# Relaxation energy of a hole state: the Hedin–Johansson formula

**Problem.** An electron is removed from the spin orbital $i$, of orbital energy $\varepsilon_i$, of an atom described in the Hartree–Fock approximation. The remaining orbitals, called passive, relax, and their Coulomb and exchange potential changes by $V_{\mathrm p}$. Show that, to second order in the orbital change, the binding energy is

$$E_B\simeq-\varepsilon_i-\tfrac12\langle i|V_{\mathrm p}|i\rangle .$$

Write this result as a mean of two orbital energies and find the remainder. Evaluate all terms for a 2p hole in a radial model of the silicon atom.

## 1. Premises and conventions

Hartree atomic units are used: lengths are in bohr and energies in $E_{\mathrm h}$ = 27.211 eV. The orbitals are expanded in a finite basis of arbitrary size, and operators are understood as their matrices in that basis.

**P1.** The Hamiltonian is non-relativistic, with a fixed point nucleus of charge $Z$. It consists of the one-electron operators $h=-\tfrac12\nabla^2-Z/r$ and the pair repulsions $1/r_{12}$.

**P2.** The atom is a single determinant of $N$ orthonormal spin orbitals that makes the energy stationary. Its orbitals are canonical, that is, eigenfunctions of its Fock operator. The symbol $|i\rangle$ denotes the orbital of the neutral atom throughout and is never varied.

**P3.** The ion is a single determinant of $N-1$ orthonormal passive orbitals that makes the energy stationary. A minimum is not required, so the hole may lie in an inner shell.

A fourth premise, which connects the ion with the atom, is stated in Section 4. The removed electron is left at rest at infinity, so that the binding energy is

$$E_B=E_{\mathrm{ion}}-E_{\mathrm{at}} .$$

The indices $a,b$ run over all $N$ occupied orbitals of the atom, and $j,k$ over the $N-1$ passive orbitals. A tilde marks a quantity of the relaxed ion.

## 2. The Hartree–Fock energy and potential

An electron in the spin orbital $a$ produces the Coulomb-minus-exchange operator $G_a$, defined by

$$(G_a\psi)(1)=\psi(1)\int\frac{|a(2)|^2}{r_{12}}\,d2-a(1)\int\frac{a^*(2)\,\psi(2)}{r_{12}}\,d2 , \tag{1}$$

where the integration includes the sum over spin. This operator is Hermitian and has the two properties

$$G_a|a\rangle=0,\qquad \langle b|G_a|b\rangle=\langle a|G_b|a\rangle . \tag{2}$$

The first follows on putting $\psi=a$ in (1), which makes the two terms equal: exchange cancels the self-interaction. The second follows on interchanging the integration variables 1 and 2 in the direct and in the exchange integral. Neither property requires $a$ and $b$ to be orthogonal.

By the Slater–Condon rules the energy of the determinant is

$$E_{\mathrm{at}}=\sum_a\langle a|h|a\rangle+\frac12\sum_{a,b}\langle a|G_b|a\rangle . \tag{3}$$

In a variation of the orbitals, the symmetry in (2) makes the change of $a$ and the change of $b$ contribute equally to the double sum. The factor $\tfrac12$ therefore cancels, and

$$\delta E_{\mathrm{at}}=2\,\mathrm{Re}\sum_a\langle\delta a|f|a\rangle,\qquad f=h+\sum_bG_b .$$

Stationarity under the constraint of orthonormality gives $f|a\rangle=\sum_b\varepsilon_{ba}|b\rangle$ with a Hermitian matrix of Lagrange multipliers. A unitary transformation among the occupied orbitals leaves $f$ unchanged and diagonalises this matrix. The result is the canonical set of P2:

$$f|a\rangle=\varepsilon_a|a\rangle . \tag{4}$$

## 3. Frozen orbitals and the definition of the relaxation energy

Label the possible determinants of the passive electrons by real parameters $x=(x_1,\dots,x_d)$, none of them redundant, with orthonormal orbitals $j(x)$ that depend smoothly on $x$. Choose the origin so that $x=0$ gives the passive orbitals of the atom. The vector $x$ then measures the orbital change, and the relaxed ion lies at a point $\tilde x$.

Define two functions of $x$. The first is the energy of the passive electrons by themselves:

$$E_+(x)=\sum_j\langle j(x)|h|j(x)\rangle+\frac12\sum_{j,k}\langle j(x)|G_{k(x)}|j(x)\rangle . \tag{5}$$

The second is the energy of an electron in the fixed orbital $i$ in the field of the nucleus and of the passive electrons:

$$e(x)=\langle i|h|i\rangle+\sum_j\langle i|G_{j(x)}|i\rangle . \tag{6}$$

At $x=0$ the term $\langle i|G_i|i\rangle$, which vanishes by (2), may be added to (6). This completes the Fock operator of the atom, so that $e(0)=\langle i|f|i\rangle=\varepsilon_i$.

Now separate from (3) the terms that contain $i$. They are $\langle i|h|i\rangle$ and two equal halves of the pair sum, one with $a=i$ and one with $b=i$. Together they make up $e(0)$, and the rest is $E_+(0)$:

$$E_{\mathrm{at}}=E_+(0)+e(0),\qquad e(0)=\varepsilon_i . \tag{7}$$

If the passive orbitals were frozen, the binding energy would be $E_+(0)-E_{\mathrm{at}}=-\varepsilon_i$, which is Koopmans' theorem. The relaxed ion has the energy $E_{\mathrm{ion}}=E_+(\tilde x)$ instead. Hence

$$E_B=-\varepsilon_i-E_R,\qquad E_R\equiv E_+(0)-E_+(\tilde x) . \tag{8}$$

With this sign convention the relaxation energy $E_R$ is positive when relaxation lowers the energy of the ion.

The relaxation potential is the change in the potential of the passive electrons, taken as ion minus atom:

$$V_{\mathrm p}=\sum_j\left(G_{j(\tilde x)}-G_{j(0)}\right). \tag{9}$$

It does not include the loss of $G_i$, the potential of the removed electron itself. Comparison with (6) gives

$$\langle i|V_{\mathrm p}|i\rangle=e(\tilde x)-e(0) . \tag{10}$$

It remains to relate the change (10) of $e$ to the change (8) of $E_+$.

## 4. Switching on the hole

Introduce a hole strength $\lambda$ between 0 and 1 and the auxiliary function

$$W(\lambda,x)=E_+(x)+(1-\lambda)\,e(x) . \tag{11}$$

By the symmetry in (2), the part of $e(x)$ that depends on $x$ equals $\sum_j\langle j(x)|G_i|j(x)\rangle$. Apart from a term independent of $x$, the function $W$ is therefore the Hartree–Fock energy of the passive electrons in the additional fixed potential $(1-\lambda)G_i$.

**The end $\lambda=1$.** Here $W=E_+$. By P3 this function is stationary at $\tilde x$, where its value is $E_{\mathrm{ion}}$.

**The end $\lambda=0$.** By (7), $W(0,0)=E_{\mathrm{at}}$. To show that $x=0$ is a stationary point, vary the passive orbitals as in Section 2:

$$\delta W=2\,\mathrm{Re}\sum_j\Big\langle\delta j\Big|\,h+\sum_kG_k+G_i\,\Big|j\Big\rangle=2\,\mathrm{Re}\sum_j\langle\delta j|f|j\rangle .$$

By (4) the right side equals $\sum_j\varepsilon_j\,2\,\mathrm{Re}\langle\delta j|j\rangle=\sum_j\varepsilon_j\,\delta\langle j|j\rangle$. This vanishes because the orbitals stay normalised, so

$$\nabla_xW(0,x)\big|_{x=0}=0 . \tag{12}$$

The argument allows $\delta j$ to have a component along $|i\rangle$, since $\langle i|f|j\rangle=0$ for canonical orbitals. The passive orbitals of the ion therefore need not be kept orthogonal to the atomic orbital $i$.

**P4.** The two stationary points are joined by a smooth branch $x(\lambda)$ of stationary points of $W(\lambda,x)$, with $x(0)=0$ and $x(1)=\tilde x$. Along this branch the Hessian of $W$ with respect to $x$ is non-singular.

**Derivative along the branch.** The chain rule gives

$$\frac{d}{d\lambda}W\big(\lambda,x(\lambda)\big)=\frac{\partial W}{\partial\lambda}+\nabla_xW\cdot\frac{dx}{d\lambda}=-e\big(x(\lambda)\big),$$

because the gradient vanishes at a stationary point. Integration from the atom to the ion yields

$$E_B=-\int_0^1e\big(x(\lambda)\big)\,d\lambda . \tag{13}$$

Define the shift of the orbital energy at hole strength $\lambda$ by

$$v(\lambda)=e\big(x(\lambda)\big)-\varepsilon_i,\qquad v(0)=0,\qquad v(1)=\langle i|V_{\mathrm p}|i\rangle , \tag{14}$$

where the last equality is (10). Define likewise the relaxation energy at hole strength $\lambda$ by $E_R(\lambda)=W(\lambda,0)-W(\lambda,x(\lambda))$. It vanishes at $\lambda=0$ and equals $E_R$ at $\lambda=1$. Its derivative is $-\varepsilon_i+e(x(\lambda))=v(\lambda)$, so that

$$E_R(\lambda)=\int_0^\lambda v(\lambda')\,d\lambda' . \tag{15}$$

No expansion has been made in (13) to (15).

## 5. Expansion in the orbital change

Write $W=A(x)-\lambda e(x)$ with $A(x)=W(0,x)$. By (12) the Taylor series of $A$ has no linear term:

$$A(x)=E_{\mathrm{at}}+\tfrac12\,x\cdot Hx+\tfrac16\,T[x,x,x]+O(x^4),$$

$$e(x)=\varepsilon_i+g\cdot x+\tfrac12\,x\cdot Bx+O(x^3).$$

Here $H$ and $B$ are symmetric matrices of second derivatives, $T$ is the symmetric array of third derivatives of $A$, and $g$ is the gradient of $e$, all taken at $x=0$. The stationarity condition $\nabla A=\lambda\nabla e$ becomes

$$Hx+\tfrac12\,T[x,x,\cdot\,]+\dots=\lambda\,(g+Bx+\dots),$$

where $T[x,x,\cdot\,]$ is the vector left when two indices of $T$ are contracted with $x$. Insert $x=\lambda u+\lambda^2w+O(\lambda^3)$ and compare powers of $\lambda$:

$$Hu=g,\qquad Hw=Bu-\tfrac12\,T[u,u,\cdot\,] . \tag{16}$$

Both equations have unique solutions, because $H$ is non-singular by P4.

The orbital change is thus of first order in $\lambda$, as is the perturbation $-\lambda G_i$ that drives it. This fixes the meaning of "second order in the orbital change": the orbital change and the potential of the hole each count as one order, and terms through $\lambda^2$ are kept in the energy.

Substitution of $x(\lambda)$ into $e$ gives

$$v(\lambda)=v_1\lambda+v_2\lambda^2+O(\lambda^3),\qquad v_1=g\cdot u,\qquad v_2=g\cdot w+\tfrac12\,u\cdot Bu .$$

Since $H$ is symmetric, $g\cdot w=(Hu)\cdot w=u\cdot Hw$. With (16) the coefficients become

$$v_1=u\cdot Hu,\qquad v_2=\tfrac32\,u\cdot Bu-\tfrac12\,T[u,u,u] . \tag{17}$$

Now compare the integral (15) with half the product of $\lambda$ and $v$:

$$E_R(\lambda)=\tfrac12v_1\lambda^2+\tfrac13v_2\lambda^3+O(\lambda^4),$$

$$\tfrac12\lambda\,v(\lambda)=\tfrac12v_1\lambda^2+\tfrac12v_2\lambda^3+O(\lambda^4).$$

The terms of second order agree, and therefore

$$E_R(\lambda)=\tfrac12\lambda\,v(\lambda)-\tfrac16v_2\lambda^3+O(\lambda^4). \tag{18}$$

Drop the difference, which begins at third order, set $\lambda=1$, and use (14) and (8). The result is the Hedin–Johansson formula:

$$\boxed{E_R\simeq\tfrac12\langle i|V_{\mathrm p}|i\rangle,\qquad E_B\simeq-\varepsilon_i-\tfrac12\langle i|V_{\mathrm p}|i\rangle .} \tag{19}$$

**Origin of the factor one half.** Since $E_+=A-e$, the definition (8) can be written

$$E_R=\langle i|V_{\mathrm p}|i\rangle-\big[A(\tilde x)-A(0)\big]. \tag{20}$$

The first term is the energy gained by the passive electrons in the potential of the hole. The bracket is the cost of displacing them from their stationary state in the atom. At second order the gain is $g\cdot u=v_1$ and the cost is $\tfrac12u\cdot Hu=\tfrac12v_1$, so the cost takes back half of the gain.

**Sign.** If $H$ is positive definite and $g\neq0$, then $v_1>0$ by (17). The second-order relaxation energy is then positive, and the binding energy at this order lies below the Koopmans value $-\varepsilon_i$.

## 6. The mean of the orbital energies and the remainder

The Fock operator of the relaxed ion is, by (9),

$$\tilde f=h+\sum_jG_{j(\tilde x)}=f-G_i+V_{\mathrm p} .$$

Define the energy of the emptied orbital in the ion as the expectation value of $\tilde f$ in the atomic orbital $i$. Because $G_i|i\rangle=0$,

$$\tilde\varepsilon_i\equiv\langle i|\tilde f|i\rangle=\varepsilon_i+\langle i|V_{\mathrm p}|i\rangle . \tag{21}$$

Elimination of $\langle i|V_{\mathrm p}|i\rangle$ between (19) and (21) gives the equivalent form

$$\boxed{E_B\simeq-\tfrac12\left(\varepsilon_i+\tilde\varepsilon_i\right).} \tag{22}$$

This is the trapezoidal rule applied to the integral (13).

**Expectation value and eigenvalue.** The operator $f_0=f-G_i$ of the frozen ion has $|i\rangle$ as an eigenvector with eigenvalue $\varepsilon_i$, by (2) and (4). Suppose that this level is non-degenerate, and call the other eigenvectors $|\mu\rangle$ and their eigenvalues $\varepsilon^0_\mu$. Rayleigh–Schrödinger perturbation theory for $\tilde f=f_0+V_{\mathrm p}$ then gives the corresponding eigenvalue of $\tilde f$ as

$$\tilde\varepsilon_i+\sum_{\mu\neq i}\frac{|\langle\mu|V_{\mathrm p}|i\rangle|^2}{\varepsilon_i-\varepsilon^0_\mu}+O(V_{\mathrm p}^3).$$

Since $V_{\mathrm p}$ is of first order in the orbital change, the sum is of second order, like $E_R$. Using the eigenvalue in (22) would shift the estimate of $E_B$ by minus half this sum. The equivalence of (19) and (22) thus refers to the expectation value (21).

**The remainder.** Define $\Delta$ by

$$E_B=-\varepsilon_i-\tfrac12\langle i|V_{\mathrm p}|i\rangle+\Delta . \tag{23}$$

Equations (8), (14) and (15) give $\Delta=\tfrac12v(1)-\int_0^1v\,d\lambda$. Two integrations by parts give

$$\int_0^1\lambda(1-\lambda)\,v''\,d\lambda=-\int_0^1(1-2\lambda)\,v'\,d\lambda=v(0)+v(1)-2\int_0^1v\,d\lambda .$$

With $v(0)=0$ and $\int_0^1\lambda(1-\lambda)\,d\lambda=\tfrac16$, it follows that

$$\Delta=\frac12\int_0^1\lambda(1-\lambda)\,v''(\lambda)\,d\lambda,\qquad|\Delta|\le\frac1{12}\max_{0\le\lambda\le1}|v''(\lambda)| . \tag{24}$$

Under P1 to P4, the remainder therefore vanishes if the orbital energy is linear in the hole strength. Its leading term is $\tfrac16v_2=\tfrac14u\cdot Bu-\tfrac1{12}T[u,u,u]$, in agreement with (18). The first part is quadratic in the orbital change and linear in the potential of the hole, and the second is cubic in the orbital change.

One further stationary point provides an estimate of $\Delta$. If $v$ is represented by a cubic polynomial, $v''$ is linear, and (24) gives $\Delta=\tfrac1{12}v''(\tfrac12)$. For a cubic one also has $v(0)-2v(\tfrac12)+v(1)=\tfrac14v''(\tfrac12)$. The estimate is thus

$$\Delta_3=\tfrac13\left[v(1)-2v(\tfrac12)\right]. \tag{25}$$

## 7. Numerical illustration: a 2p hole in silicon

The derivation of (13) to (20) and of (22) to (25) rests on the decomposition (7), the stationarity (12), the stationarity of the ion and P4, with $\tilde\varepsilon_i=e(\tilde x)$. It therefore applies to a radial model energy with these properties.

### The model

Take a free silicon atom in the configuration $1s^22s^22p^63s^23p^2$. The following assumptions define the model, and all numbers below are results of this model.

1. The two 1s electrons are merged with the nucleus into an assumed point charge $Z_c$ = 12.
2. The eight L electrons ($n=2$) share one radial function with exponent $\zeta$, and the four M electrons ($n=3$) share another with exponent $\eta$. These functions are nodeless and normalised to $\int_0^\infty P_n^2\,dr=1$:
$$P_n(r;\zeta)=\left[\frac{(2\zeta)^{2n+1}}{(2n)!}\right]^{1/2}r^ne^{-\zeta r}.$$
3. Orthogonality to inner shells is replaced by a barrier in the radial operator,
$$h_n=-\frac12\frac{d^2}{dr^2}+\frac{n(n-1)}{2r^2}-\frac{Z_c}{r}.$$
For a 2p electron this barrier equals the centrifugal term with $l=1$.
4. The energy of a pair of different electrons is the monopole Slater integral, the mean of $1/\max(r_1,r_2)$ over their radial densities. The part of exchange that cancels the self-interaction is kept, and the rest is omitted.

### Radial integrals

Differentiation of $P_n$ gives $h_nP_n=\left[(n\zeta-Z_c)/r-\tfrac12\zeta^2\right]P_n$. Since $\langle1/r\rangle=\zeta/n$, the one-electron energy is

$$I_n(\zeta)=\tfrac12\zeta^2-\frac{Z_c\,\zeta}{n} .$$

The potential of one electron of shell $n$ is

$$\phi_n(r;\zeta)=\int_0^\infty\frac{P_n^2(r';\zeta)}{\max(r,r')}\,dr'=\frac1r\left[1-e^{-2\zeta r}\sum_{k=0}^{2n-1}\left(1-\frac{k}{2n}\right)\frac{(2\zeta r)^k}{k!}\right].$$

Integrate it term by term over the density $P_m^2(r;\eta)$, using $\int_0^\infty r^pe^{-cr}dr=p!/c^{p+1}$. With $t=\eta/(\zeta+\eta)$ and $s=1-t$, the pair energy is

$$F_{nm}(\zeta,\eta)=\frac{\eta}{m}\left[1-t^{2m}\sum_{k=0}^{2n-1}\left(1-\frac{k}{2n}\right)\binom{2m+k-1}{k}s^k\right].$$

The cases needed are

$$F_{22}(\zeta,\eta)=\frac\eta2\left[1-t^4\left(1+3s+5s^2+5s^3\right)\right],$$

$$F_{23}(\zeta,\eta)=\frac\eta3\left[1-t^6\left(1+\tfrac92s+\tfrac{21}2s^2+14s^3\right)\right],$$

and, for equal exponents, $F_{22}(\zeta,\zeta)=\tfrac{93}{256}\zeta$ and $F_{33}(\eta,\eta)=\tfrac{793}{3072}\eta$.

### Self-consistent solutions

With $q$ electrons in the L shell there are $q(q-1)/2$ L–L pairs, 6 M–M pairs and $4q$ L–M pairs. The energy is

$$E_q(\zeta,\eta)=q\,I_2(\zeta)+4I_3(\eta)+\frac{q(q-1)}2F_{22}(\zeta,\zeta)+6F_{33}(\eta,\eta)+4q\,F_{23}(\zeta,\eta). \tag{26}$$

The atom has $q=8$, and the ion has $q=7$, so that $E_+=E_7$. Setting both derivatives of (26) to zero gives the self-consistency equations

$$\zeta=\frac{Z_c}2-\frac{93}{512}(q-1)-4\frac{\partial F_{23}}{\partial\zeta},\qquad\eta=\frac{Z_c}3-\frac{793}{2048}-q\frac{\partial F_{23}}{\partial\eta}. \tag{27}$$

Call their solutions $(\zeta_0,\eta_0)$ for the atom and $(\tilde\zeta,\tilde\eta)$ for the ion. The orbital change is $x=(\zeta-\zeta_0,\eta-\eta_0)$. The removed 2p electron keeps the exponent $\zeta_0$ and interacts with seven passive L electrons and four M electrons, so (6) becomes

$$e(\zeta,\eta)=I_2(\zeta_0)+7F_{22}(\zeta_0,\zeta)+4F_{23}(\zeta_0,\eta). \tag{28}$$

At $(\zeta_0,\eta_0)$ the sum $E_7+e$ contains $8I_2$, $21+7=28$ L–L pairs and $28+4=32$ L–M pairs. It equals $E_8$ there, which verifies (7).

To verify (12), note that $F_{22}$ is symmetric in its arguments. Its derivative with respect to one argument, taken at equal arguments, is therefore half the derivative of $F_{22}(\zeta,\zeta)$. In $\partial_\zeta(E_7+e)$ at the atomic point, the one-electron, L–L and L–M terms then carry the weights $7$, $21+\tfrac72$ and $28$. These are $\tfrac78$ of the weights $8$, $28$ and $32$ in $\partial_\zeta E_8$, so the derivative vanishes. The derivative $\partial_\eta(E_7+e)$ equals $\partial_\eta E_8$ at that point and vanishes too.

Numerical solution of (27), and of $\nabla_xW=0$ at $\lambda=\tfrac12$, gives the following stationary points. The Hessian of $W$ is positive definite at each of them.

| State | $\lambda$ | $\zeta$ (1/bohr) | $\eta$ (1/bohr) | $e$ ($E_{\mathrm h}$) |
|---|---|---|---|---|
| Atom | 0 | 4.72796 | 0.95285 | -3.89800 |
| Half hole | 1/2 | 4.82077 | 1.12478 | -3.55335 |
| Ion | 1 | 4.90786 | 1.29820 | -3.21773 |

Both exponents are larger in the ion than in the atom, so both passive shells contract.

### Evaluation

**Frozen orbitals.** The first row gives the Koopmans binding energy $-\varepsilon_i$ = 106.070 eV.

**Relaxation potential.** In this model $V_{\mathrm p}$ is the local radial potential

$$V_{\mathrm p}(r)=7\left[\phi_2(r;\tilde\zeta)-\phi_2(r;\zeta_0)\right]+4\left[\phi_3(r;\tilde\eta)-\phi_3(r;\eta_0)\right].$$

Its mean over the atomic 2p density is

$$\langle i|V_{\mathrm p}|i\rangle=7\left[F_{22}(\zeta_0,\tilde\zeta)-F_{22}(\zeta_0,\zeta_0)\right]+4\left[F_{23}(\zeta_0,\tilde\eta)-F_{23}(\zeta_0,\eta_0)\right].$$

The L shell contributes 6.049 eV and the M shell 12.462 eV, for a total of 18.511 eV. The four M electrons thus contribute more than the seven passive L electrons.

**Hedin–Johansson values.** Equation (19) gives a relaxation energy of 9.256 eV and a binding energy of 96.815 eV. The orbital energy in the ion is $\tilde\varepsilon_i$ = -87.559 eV, and the mean (22) gives the same binding energy.

**Check by total energies.** Equation (26) gives $E_{\mathrm{at}}$ = -91.23021 $E_{\mathrm h}$ and $E_{\mathrm{ion}}$ = -87.67536 $E_{\mathrm h}$. Their difference is $E_B$ = 96.732 eV, and (8) then gives $E_R$ = 9.338 eV. The cost term in (20) is 9.173 eV. This is a fraction 0.496 of the gain, to be compared with the second-order value $\tfrac12$.

**Remainder.** Equation (23) gives $\Delta$ = -0.0822 eV. The estimate (25), formed from the three orbital energies in the table without any total energy, is $\Delta_3$ = -0.0820 eV.

The negative orbital energy $-e(x(\lambda))$ falls almost linearly as the hole is switched on in the model with $Z_c$ = 12, from the Koopmans value of 106.07 eV to $-\tilde\varepsilon_i$ = 87.56 eV. By (13) the mean of this curve is $E_B$, the horizontal line, while the mean of the chord between its ends is the Hedin–Johansson value (22). The curve lies just below the chord, by 0.12 eV at $\lambda=\tfrac12$, so the remainder is small and negative.

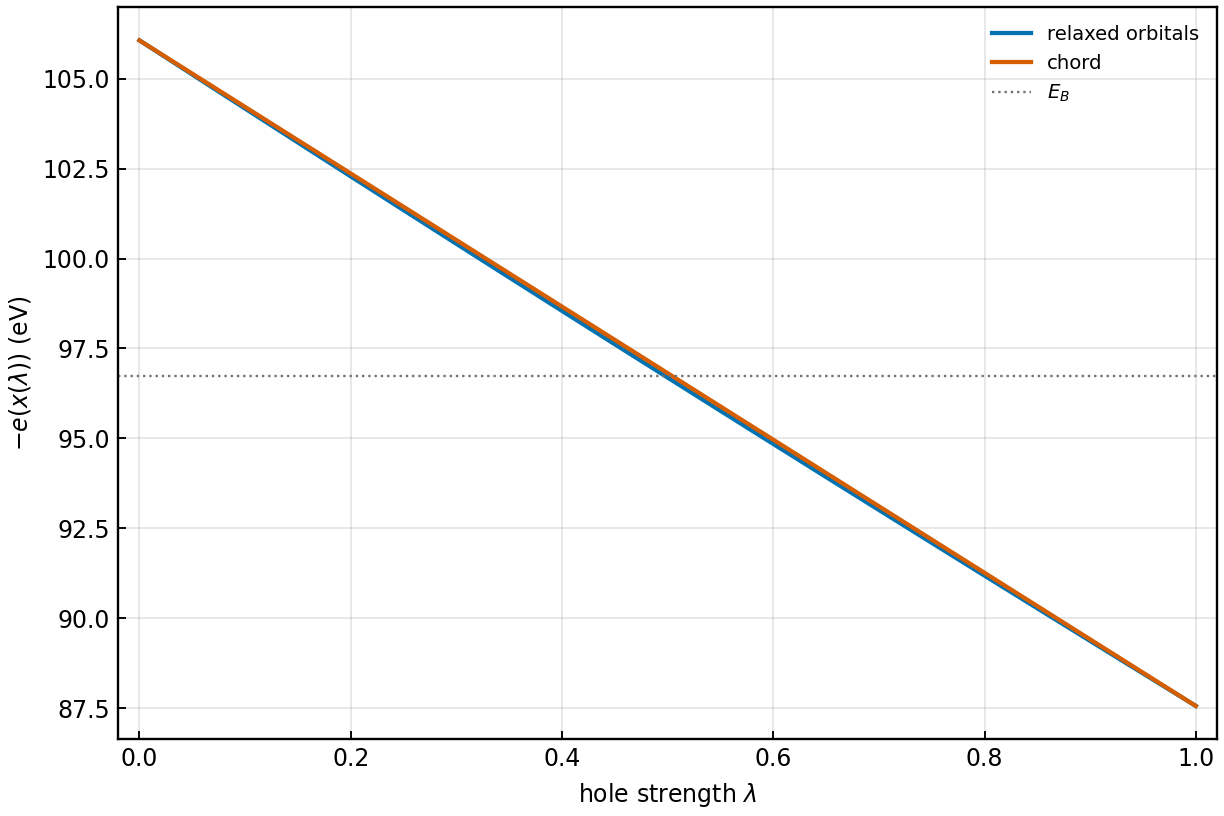

**Result.** In the model, relaxation lowers the 2p binding energy of silicon from the Koopmans value of 106.07 eV to 96.73 eV. The Hedin–Johansson formula gives 96.81 eV, with an error of 0.88 % of the relaxation energy.